The virial ratio as a certificate of accuracy: a wrong verdict on H⁻

Two electrons in a spin singlet move about a fixed point nucleus of charge Z. In atomic units (energies in hartree, Eₕ) the nonrelativistic Hamiltonian is

Ĥ = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

For a normalized function, T and V are the mean kinetic and potential energies, E = T + V, and R = −V/T is the virial ratio. For H⁻, Z = 1. By the Hunziker–van Winter–Zhislin theorem its continuum begins at −1/2, the energy of a hydrogen atom and a distant electron at rest. With E₀ the ground-state energy of the ion, the detachment energy is D = −1/2 − E₀.

The attempt (wrong)

Line 1. Take ψ = φ_ζ(r₁)φ_ζ(r₂), with φ_ζ(r) = (ζ³/π)^(1/2) exp(−ζr). Each electron has kinetic energy ζ²/2 and ⟨1/r⟩ = ζ, and the repulsion is 5ζ/8. Thus T = ζ² and V = −(2Z − 5/8)ζ.

Line 2. The energy is least at ζ = Z − 5/16, where E = −(Z − 5/16)². For H⁻, ζ = 11/16 and E = -0.47266 Eₕ.

Line 3. At this exponent V = −2ζ², so R = 2, as the virial theorem demands of a bound eigenstate.

Line 4. Therefore ψ is an accurate ground-state function, and E may be taken for E₀.

Line 5. Then D = −0.744 eV, and H⁻ is unstable against loss of an electron. This answer is wrong.

The symptom

The energy in line 2 lies above the start of the continuum, so it cannot be the bottom of the spectrum. To decide whether the ion is bound, give the electrons different exponents a and b:

Φ = [φ_a(r₁)φ_b(r₂) + φ_b(r₁)φ_a(r₂)]/√(2 + 2S²),

S = ⟨φ_a|φ_b⟩ = 8(ab)^(3/2)/(a + b)³.

The one-electron cross integrals are ⟨φ_a|−½∇²|φ_b⟩ = abS/2 and ⟨φ_a|1/r|φ_b⟩ = (a + b)S/2. The density φ_a² produces the potential [1 − (1 + ar)exp(−2ar)]/r, and averaging it over φ_b² gives the direct repulsion

J = ab(a² + 3ab + b²)/(a + b)³.

For a = b = ζ this is the 5ζ/8 of line 1. The product φ_aφ_b is S times a normalized 1s density of exponent (a + b)/2, so the exchange integral is K = 5(a + b)S²/16. Collecting terms,

T = [(a² + b²)/2 + abS²]/(1 + S²),

V = −Z(a + b) + (J + K)/(1 + S²).

The trial choice a = 1, b = 1/4 gives R = 2.083 and E = -0.51222 Eₕ. This function violates the virial relation, yet its energy is below that of ψ and below −1/2. By the variational principle, H⁻ has a bound state.

The faulty line

Line 4 uses the converse of the virial theorem. A bound eigenstate has R = 2, but R = 2 does not imply an eigenstate. Lines 1 to 3 are correct, and line 3 follows from line 2 whatever the quality of ψ.

The mended derivation

Let ψ now be any normalized N-electron function with finite T and V < 0. For η > 0 define

ψ_η(r₁, …, r_N) = η^(3N/2) ψ(ηr₁, …, ηr_N).

The prefactor preserves the norm. Under the substitution r′ᵢ = ηrᵢ each Laplacian gains a factor η², and each Coulomb term of an atom with its nucleus at the origin gains a factor η. Hence

E(η) = η²T + ηV.

The minimum lies at

η* = −V/(2T), with E* = −V²/(4T).

There the kinetic energy is T* = V²/(4T) and the potential energy is V* = −V²/(2T), so

2T* + V* = 0.

Every scale-optimized atomic function of this kind has R = 2, regardless of its shape. Varying ζ in line 1 is such a scaling: starting from ζ = 1, with T = 1 and V = −(2Z − 5/8), one finds η* = Z − 5/16 and E* = −(Z − 5/16)².

To see what the ratio tests, let χ = ∂ψ_η/∂η at η = 1, and suppose χ and Ĥψ are square integrable. Norm conservation gives Re⟨χ|ψ⟩ = 0, so the energy derivative at η = 1 is

dE/dη = 2T + V = 2 Re⟨χ|(Ĥ − E)ψ⟩.

For an eigenstate the residual (Ĥ − E)ψ vanishes, which proves the virial theorem. But R = 2 requires no more than that the projection of the residual on the single direction χ vanish. For the optimized 1s² function,

(Ĥ − E)ψ = [1/r₁₂ − (5/16)(1/r₁ + 1/r₂)]ψ,

which is orthogonal to χ = [3 − ζ(r₁ + r₂)]ψ without being zero.

Finally, E* ≥ E₀ implies

E − E₀ ≥ E − E* = (2T + V)²/(4T) = T(R − 2)²/4.

The ratio thus supplies a lower bound on the energy error. A ratio different from 2 proves an error, while R = 2 returns the variational statement E ≥ E₀.

The size of the error

Scaling Φ by η* = 1.0416 gives the last row below, with energies in Eₕ.

| Function | T | V | R | E |
|---|---|---|---|---|
| 1s², ζ = 11/16 | 0.47266 | -0.94531 | 2.000 | -0.47266 |
| Φ, a = 1, b = 1/4 | 0.47284 | -0.98505 | 2.083 | -0.51222 |
| Φ, scaled | 0.51304 | -1.02608 | 2.000 | -0.51304 |

Restoring R = 2 lowers the energy of Φ by 0.0223 eV. The first and last rows both have R = 2, yet differ by 1.10 eV. That difference comes from the exponent ratio b/a, which scaling leaves unchanged.

The ratio b/a is varied in the plot at fixed Z = 1, with Φ scaled at each point to its lowest energy E* = −V²/(4T), so that R = 2 along the whole curve. The energy nevertheless falls from -0.47266 Eₕ for the 1s² function at b/a = 1, through the continuum edge at −1/2, to a minimum near the trial choice b/a = 1/4. The same virial ratio thus accompanies energies on both sides of the threshold for binding.

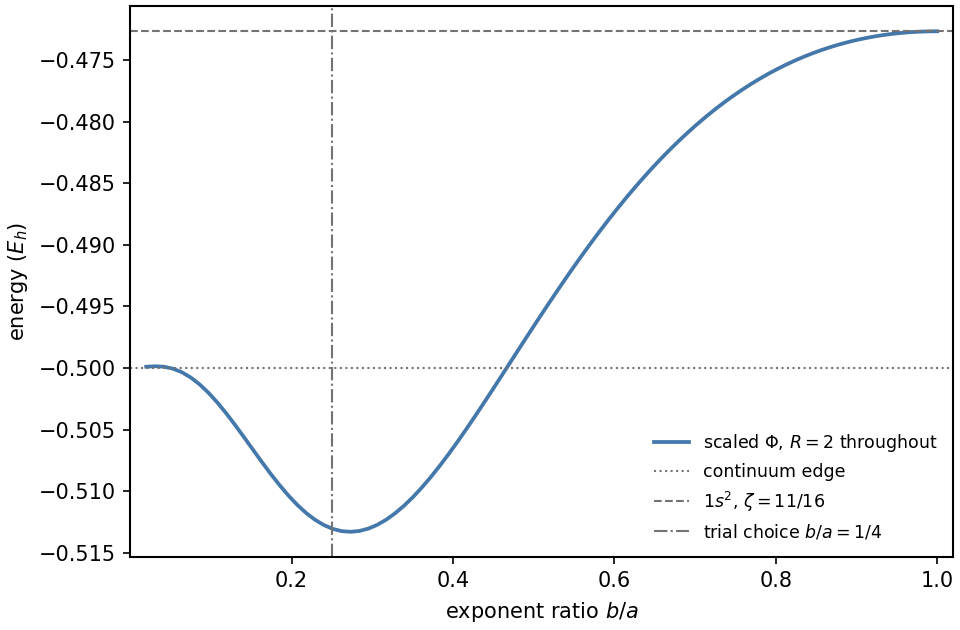

Since E₀ ≤ -0.51304 Eₕ, the energy accepted in line 4 is too high by at least 0.0404 Eₕ. The detachment energy of line 5, −0.744 eV, has the wrong sign: for this Hamiltonian H⁻ is bound, and the scaled function puts a lower bound of 0.355 eV on D.